Dear colleague,

At strong coupling the half-filled Kondo lattice has one gap for exciting a spin and a different one for moving charge. I derive both for you through second order in the hopping, and then evaluate them for a square lattice.

### Premises and definitions

Take a hypercubic lattice of $L$ sites with coordination number $z$, lattice constant 1, periodic boundaries and an even number of sites, at least four, along each edge. Each site carries a localized spin one-half, $\mathbf S_i$, and one conduction orbital, whose electron spin is $\mathbf s_i$. With $\hbar=1$ the Hamiltonian is $H=H_0+V$, where

$$H_0=J\sum_i \mathbf S_i\cdot\mathbf s_i,\qquad V=\sum_{\langle ij\rangle}V_{ij},\qquad V_{ij}=-t\sum_\sigma\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right).\tag{1}$$

Each nearest-neighbour bond is counted once, $J$ and $t$ are positive, and the temperature is zero. Half filling means that the number $N$ of conduction electrons equals $L$. The free band is

$$\varepsilon_{\mathbf k}=-zt\,\gamma_{\mathbf k},\qquad \gamma_{\mathbf k}=\frac1z\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta},$$

where $\boldsymbol\delta$ runs over the $z$ neighbour vectors. The factor $\gamma_{\mathbf k}$ ranges from $1$ at $\mathbf k=0$ to $-1$ at $\mathbf Q=(\pi,\dots,\pi)$.

Let $E(N)$ be the lowest energy with $N$ electrons, and $E_T$ the lowest energy with total spin 1 at $N=L$. I define the spin gap, the quasiparticle gap and the charge gap by

$$\Delta_s=E_T-E(L),\qquad \Delta_{qp}=E(L+1)-E(L),\qquad \Delta_c=E(L+1)+E(L-1)-2E(L).\tag{2}$$

My last premise is $J\gg zt$. I expand in $t/J$ at fixed $z$ and subtract the ground-state energy order by order, so that terms proportional to $L$ cancel. If $P$ projects onto an eigenspace of $H_0$ with energy $E_0$ at fixed $N$, degenerate perturbation theory gives the energies through second order as the eigenvalues of

$$H_{\rm eff}=E_0P+PVP+PV\,\frac{1-P}{E_0-H_0}\,VP.\tag{3}$$

### Two symmetries

The lattice splits into two sublattices, labelled $\eta_i=\pm1$, and every bond joins opposite signs. Consider the substitution

$$c_{i\uparrow}\to\eta_i c^\dagger_{i\downarrow},\qquad c_{i\downarrow}\to-\eta_i c^\dagger_{i\uparrow}.$$

It leaves $\mathbf s_i$ unchanged. It also leaves $V$ unchanged, because the sign from $\eta_i\eta_j=-1$ cancels the sign from reordering two fermion operators. Since it sends $N$ to $2L-N$, we have $E(L-1)=E(L+1)$, and therefore

$$\Delta_c=2\Delta_{qp}.\tag{4}$$

The substitution also turns the addition of an electron with momentum $\mathbf Q-\mathbf k$ into the removal of one with momentum $\mathbf k$. The removal spectrum thus follows from the addition spectrum by $\gamma_{\mathbf k}\to-\gamma_{\mathbf k}$.

The second substitution, $c_{i\sigma}\to\eta_i c_{i\sigma}$, reverses the sign of $t$. It multiplies all states with one electron on every site by one common sign. The effective Hamiltonian among such states is therefore even in $t$, and its next term after second order is of fourth order.

### The decoupled sites

At $t=0$ each site has eight states. With one conduction electron, the two spins add to a total spin $S_{\rm tot}$, and

$$\mathbf S\cdot\mathbf s=\tfrac12\left[S_{\rm tot}(S_{\rm tot}+1)-\tfrac32\right].$$

This gives a singlet $|\phi\rangle$ at $-3J/4$ and a triplet at $J/4$. An empty site, which I call a hole, and a doubly occupied site, which I call a doublon, have no conduction spin. Their energy is zero, and each is twofold degenerate through its localized spin.

The singlet is the lowest of the eight states, so the ground state at $t=0$ is the nondegenerate product

$$|\Phi\rangle=\prod_i|\phi\rangle_i,$$

with energy $-3J/4$ per site. Replacing a singlet by a triplet costs $J$. Replacing it by a hole or a doublon costs $3J/4$, and a hole–doublon pair costs $3J/2$.

The singlet is rotationally invariant and holds one conduction electron, which fixes the averages we need:

$$\langle\phi|\mathbf s|\phi\rangle=0,\qquad \langle\phi|c^\dagger_\sigma c_{\sigma'}|\phi\rangle=\langle\phi|c_\sigma c^\dagger_{\sigma'}|\phi\rangle=\tfrac12\delta_{\sigma\sigma'}.\tag{5}$$

For the triplet I use the basis $|\tau^a\rangle=2s^a|\phi\rangle$ with $a=x,y,z$. These states have spin 1 because a vector operator acts on a singlet. The spin one-half algebra and (5) give $\langle\phi|s^as^b|\phi\rangle=\delta_{ab}/4$, so they are orthonormal and

$$\langle\tau^a|s^b|\phi\rangle=\tfrac12\delta_{ab}.\tag{6}$$

### Virtual hopping and the ground-state energy

Start from any state with one electron on every site. A hop creates a hole and a doublon, so the first-order term of (3) vanishes. To restore single occupancy, the second hop must occur on the same bond.

If the two conduction electrons on that bond form a triplet, $V_{ij}$ annihilates the state: the Pauli principle blocks parallel spins, and spin rotation extends this to the third component. If they form a singlet, $V_{ij}$ produces each of the two hole–doublon configurations with amplitude $-\sqrt2\,t$, for a total squared norm of $4t^2$. The projector onto the conduction singlet is $\tfrac14-\mathbf s_i\cdot\mathbf s_j$.

In the intermediate state both sites have zero exchange energy, whatever their localized spins do. The bond therefore contributes to (3) the operator

$$h_{ij}=-\frac{t^2}{D}\left(1-4\,\mathbf s_i\cdot\mathbf s_j\right),\tag{7}$$

taken between states of the eigenspace, where $D$ is minus the initial exchange energy of the two sites.

For two singlets $D=3J/2$, and the average of $\mathbf s_i\cdot\mathbf s_j$ vanishes by (5). Each bond then contributes $-2t^2/(3J)$. With $z/2$ bonds per site,

$$\frac{E(L)}{L}=-\frac{3J}{4}-\frac{zt^2}{3J}+O\!\left(\frac{t^4}{J^3}\right).\tag{8}$$

### The spin gap

The first excited level of $H_0$ at $N=L$ consists of the $3L$ states $2s_j^a|\Phi\rangle$, with one triplet at a site $j$. Bonds that do not touch $j$ contribute as in the ground state and cancel from the excitation energy. On each of the $z$ bonds that touch $j$, the initial energy is $J/4-3J/4$, so $D=J/2$.

The diagonal element of $\mathbf s_i\cdot\mathbf s_j$ vanishes again, since one of the two sites is a singlet. Each of these bonds thus contributes $-2t^2/J$ in place of $-2t^2/(3J)$, a change of $-4t^2/(3J)$.

The operator (7) also moves the triplet to the neighbouring site. From (6),

$$\langle\tau^a_i\,\phi_j|\,\mathbf s_i\cdot\mathbf s_j\,|\phi_i\,\tau^b_j\rangle=\tfrac14\delta_{ab},$$

so the triplet hopping amplitude is $+2t^2/J$. A Fourier transform diagonalizes this hopping problem and gives the excitation energy

$$\omega(\mathbf k)=J-\frac{4zt^2}{3J}+\frac{2zt^2}{J}\,\gamma_{\mathbf k}.\tag{9}$$

All other excited levels of $H_0$ at half filling lie at least $3J/2$ above the ground state, so for $J\gg zt$ the lowest spin-1 state belongs to this band. The coefficient of $\gamma_{\mathbf k}$ is positive, which puts the minimum at $\mathbf Q$:

$$\boxed{\Delta_s=J-\frac{10z}{3}\,\frac{t^2}{J}+O\!\left(\frac{t^4}{J^3}\right)}\tag{10}$$

### An added electron: first order

At $N=L+1$ the lowest level of $H_0$ has one doublon among singlets and lies $3J/4$ above the energy of $|\Phi\rangle$. Its $2L$ states are

$$|j\sigma\rangle=\sqrt2\,c^\dagger_{j\sigma}|\Phi\rangle,$$

normalized by (5). Here $V$ acts already in first order, because the doublon can pass an electron to a neighbour and leave a singlet behind. For neighbours $i$ and $j$,

$$\langle i\sigma'|V|j\sigma\rangle=-2t\sum_\alpha\langle\Phi|\,(c_{i\sigma'}c^\dagger_{i\alpha})(c_{j\alpha}c^\dagger_{j\sigma})\,|\Phi\rangle=-\frac t2\,\delta_{\sigma\sigma'}.\tag{11}$$

The average factorizes because $|\Phi\rangle$ is a product state and each bracket acts on one site; each bracket supplies a factor $1/2$ by (5). The added electron therefore hops with half the bare amplitude, and its energy through first order is $3J/4+\varepsilon_{\mathbf k}/2$.

### An added electron: second order

The first hop out of $|j\sigma\rangle$ occurs either on a bond that touches $j$ or on one that does not. In the second case it creates a hole, which the second hop must refill from one of the two doublons. This leaves three processes.

**The doublon moves and leaves a triplet.** On a bond touching $j$, either electron of the doublon can hop to the neighbour $i$, where its spin state is vacant with probability $1/2$. The resulting squared norm is $t^2$. By (11), the part with a singlet left at $j$ accounts for $t^2/4$, and the factor $1-P$ in (3) removes it.

The remaining $3t^2/4$ has a triplet at $j$ and an extra energy $J$. A second hop on any other bond leaves either this triplet or a hole, so the electron must hop back. The bond contributes $-3t^2/(4J)$ in place of the ground-state value $-2t^2/(3J)$. The $z$ bonds together shift the energy by $-zt^2/(12J)$.

**A pair appears elsewhere and disappears again.** Each bond that does not touch $j$ contributes $-2t^2/(3J)$, as in the ground state. These terms cancel from the excitation energy.

**A pair appears and the original doublon fills its hole.** Let $i$ be a neighbour of $j$, and $l\ne j$ a neighbour of $i$. An electron first hops from $i$ to $l$, at a cost $3J/2$, and another then hops from $j$ to $i$. The doublon ends at $l$, and the product of the two hopping matrix elements is

$$2t^2\sum_{\alpha\beta}\langle\Phi|\,c_{l\sigma'}\,c^\dagger_{i\beta}c_{j\beta}\,c^\dagger_{l\alpha}c_{i\alpha}\,c^\dagger_{j\sigma}\,|\Phi\rangle=-\frac{t^2}{4}\,\delta_{\sigma\sigma'}.$$

To obtain this, regroup the operators as $(c_{l\sigma'}c^\dagger_{l\alpha})(c^\dagger_{i\beta}c_{i\alpha})(c_{j\beta}c^\dagger_{j\sigma})$. That takes three fermion exchanges, hence the minus sign, and each bracket again supplies $1/2$. Dividing by the energy denominator $-3J/2$ gives the amplitude $+t^2/(6J)$ for each two-step path.

The phase factors of all two-step paths sum to $(z\gamma_{\mathbf k})^2$. The $z$ paths that return to $j$ must be omitted, so this process contributes $(z^2\gamma_{\mathbf k}^2-z)\,t^2/(6J)$.

### The quasiparticle and charge gaps

Collecting the terms, and using the particle–hole symmetry, we find the energy $E_+$ to add and the energy $E_-$ to remove an electron of momentum $\mathbf k$:

$$E_\pm(\mathbf k)=\frac{3J}{4}\mp\frac{zt}{2}\gamma_{\mathbf k}+\frac{t^2}{J}\left(\frac{z^2\gamma_{\mathbf k}^2}{6}-\frac z4\right).\tag{12}$$

The slope of $E_+$ with respect to $\gamma_{\mathbf k}$ is $-zt/2+z^2t^2\gamma_{\mathbf k}/(3J)$. It is negative throughout the band when $J>2zt/3$, which our premise ensures. Addition is therefore cheapest at $\mathbf k=0$ and removal at $\mathbf k=\mathbf Q$. With (4),

$$\boxed{\Delta_{qp}=\frac{3J}{4}-\frac{zt}{2}+\frac{z(2z-3)}{12}\,\frac{t^2}{J}+O\!\left(\frac{t^3}{J^2}\right)}\tag{13}$$

$$\boxed{\Delta_c=\frac{3J}{2}-zt+\frac{z(2z-3)}{6}\,\frac{t^2}{J}+O\!\left(\frac{t^3}{J^2}\right)}\tag{14}$$

When you compare these with a spectrum, $\Delta_c$ is the full distance from the removal edge to the addition edge, and $\Delta_{qp}$ is the distance of either edge from midgap.

The two edges lie at different momenta, so the charge gap is indirect. An independent addition and removal at the same momentum cost $E_+(\mathbf k)+E_-(\mathbf k)$, in which the term linear in $t$ cancels. This sum is smallest where $\gamma_{\mathbf k}=0$, which gives the direct gap through second order:

$$\Delta_{\rm dir}=\frac{3J}{2}-\frac{zt^2}{2J}.\tag{15}$$

Subtracting (10) from (14) gives, to the same order,

$$\Delta_c-\Delta_s=\frac J2-zt+\frac{z(2z+17)}{6}\,\frac{t^2}{J}.\tag{16}$$

For $J\gg zt$ this difference is positive, so a spin can be excited at an energy below that needed to create a separated electron and hole.

The plot below shows the spin gap (10) and the charge gap (14) in units of $J$ against $zt/J$ for the square lattice, $z$ = 4, each truncated after first and after second order. The charge gap starts at $3J/2$ and falls linearly with the hopping, while the spin gap starts at $J$ and falls only quadratically. The first-order lines cross at $J=2zt$, but the second-order terms keep $\Delta_s$ below $\Delta_c$ over the whole range shown, although the series becomes less reliable toward the right.

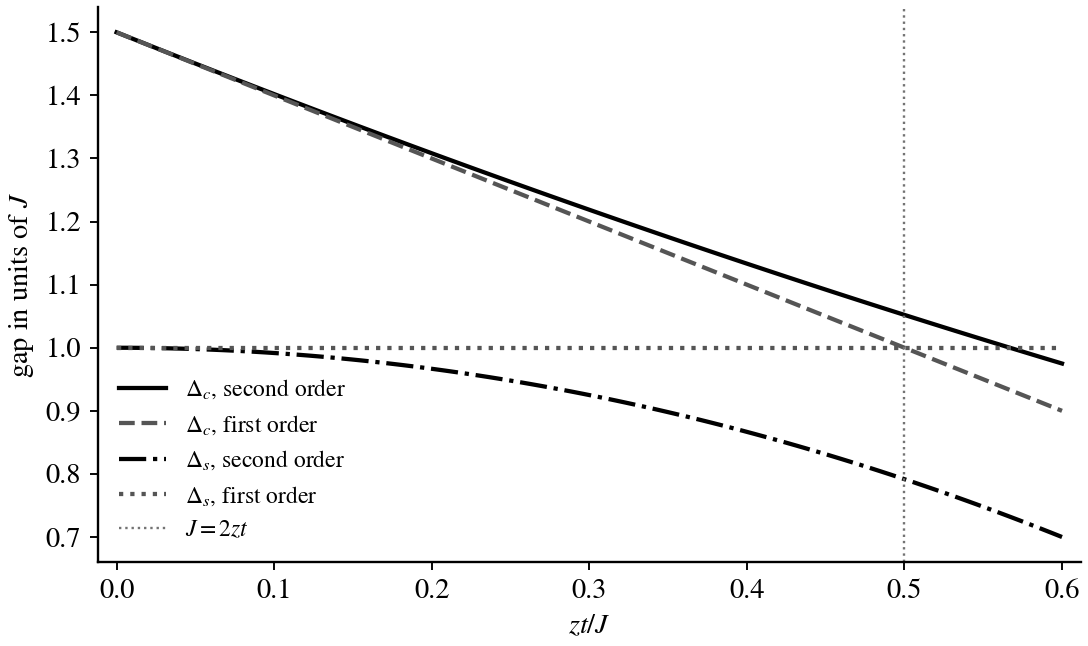

### Numerical illustration

Take the square lattice, with $z$ = 4 and $J/t$ = 8. To set an energy scale I assume a model hopping of $t$ = 10 meV, which makes $J$ = 80 meV. The numbers below are those of the model's series (8), (10), (13) and (14), truncated after second order and evaluated at $zt/J$ = 0.5.

| Quantity | Through first order, in units of $t$ | Second-order term, in units of $t$ | Sum, in units of $t$ | Sum in meV |
|---|---|---|---|---|
| $E(L)/L$ | -6.00 | -0.17 | -6.17 | -61.7 |
| $\Delta_s$ | 8.00 | -1.67 | 6.33 | 63.3 |
| $\Delta_{qp}$ | 4.00 | 0.21 | 4.21 | 42.1 |
| $\Delta_c$ | 8.00 | 0.42 | 8.42 | 84.2 |

The triplet band (9) runs from 6.33 $t$ at $(\pi,\pi)$ to 8.33 $t$ at the zone centre, and the direct gap (15) is 11.75 $t$.

This coupling satisfies $J=2zt$, so the first two terms of (16) cancel and the spin and charge gaps coincide through first order. The second-order terms separate them by lowering the spin gap and raising the charge gap. The spin gap ends up 2.08 $t$, or 20.8 meV, below the charge gap, with $\Delta_s/\Delta_c$ = 0.75.